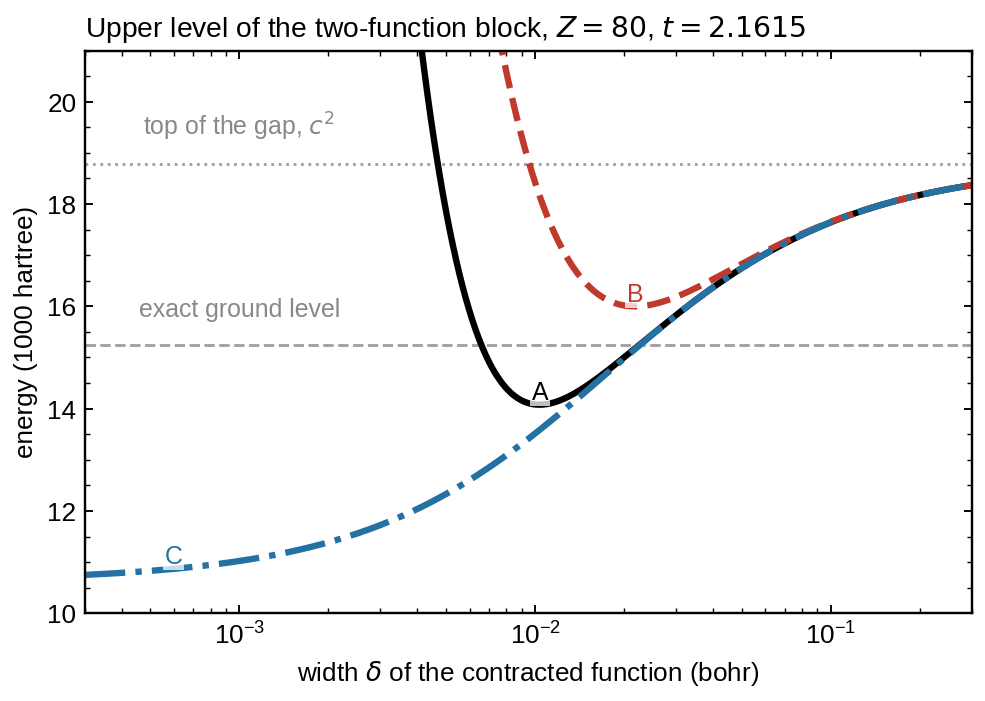

A calculation on a one-electron ion with $Z=80$ returns a level below the exact ground level. Two causes are proposed: the $1/r$ singularity of a point nucleus, or a poor choice of lower-component function. How should a calculation be planned to decide between them?

The figure uses the smallest useful model, the Dirac matrix in one upper and one lower function. The upper function is a fixed sum of two Gaussians, of widths $\delta$ and $\delta/100$, the narrow one with coefficient $t$. Curve C has both suspects present: a point nucleus and kinetic balance, in which the lower function is $\sigma\cdot p$ acting on the upper one. Each of the other curves removes one suspect. A keeps kinetic balance but spreads the nuclear charge into a Gaussian of rms radius $10^{-4}$ bohr. B keeps the point nucleus but uses atomic balance, which divides the kinetic-balance function by $2c^2+Z/r$ and so weakens it near the nucleus.

The remaining choice is $\delta$, and one width is not enough. At $10^{-3}$ bohr both A and B have left the frame through the top: either replacement removes the low level, so both suspects are needed there. Scan $\delta$ instead, with a criterion fixed beforehand: a suspect is needed throughout if removing it lifts the level above the dashed line wherever C lies below.

Start at $\delta=10^{-2}$ bohr. In thousands of hartree, C reads about 13.5 and must rise by about 1.75 to reach the exact level. Spreading the nucleus brings it to about 14.1, a third of the way. Now find the red curve at the same width, then follow it across the frame. It never dips below the dashed line, whereas black does so between about 0.007 and 0.02 bohr. For this block, the low level needs kinetic balance at every width, but the singularity only at the smaller ones.

The mechanism is level repulsion. Kinetic coupling to the lower function pushes the upper level upward, and the push weakens as the lower function's own energy sinks. Under kinetic balance, the steep narrow Gaussian concentrates the lower function at the nucleus, where the Coulomb attraction pulls its energy far down. Atomic balance suppresses that concentration.

This also explains why a nucleus of $10^{-4}$ bohr matters at a width a hundred times larger: the narrow Gaussian has width $\delta/100=10^{-4}$ bohr.

That suggests a follow-up calculation. Keep $\delta=10^{-2}$ bohr and shrink the nuclear radius tenfold. The narrow Gaussian is then much wider than the nucleus, so black should fall almost onto blue, near 13.5, while B and C, computed for a point nucleus, stay put. In a larger basis both replacements must be repeated, since additional functions can shift or remove the low level.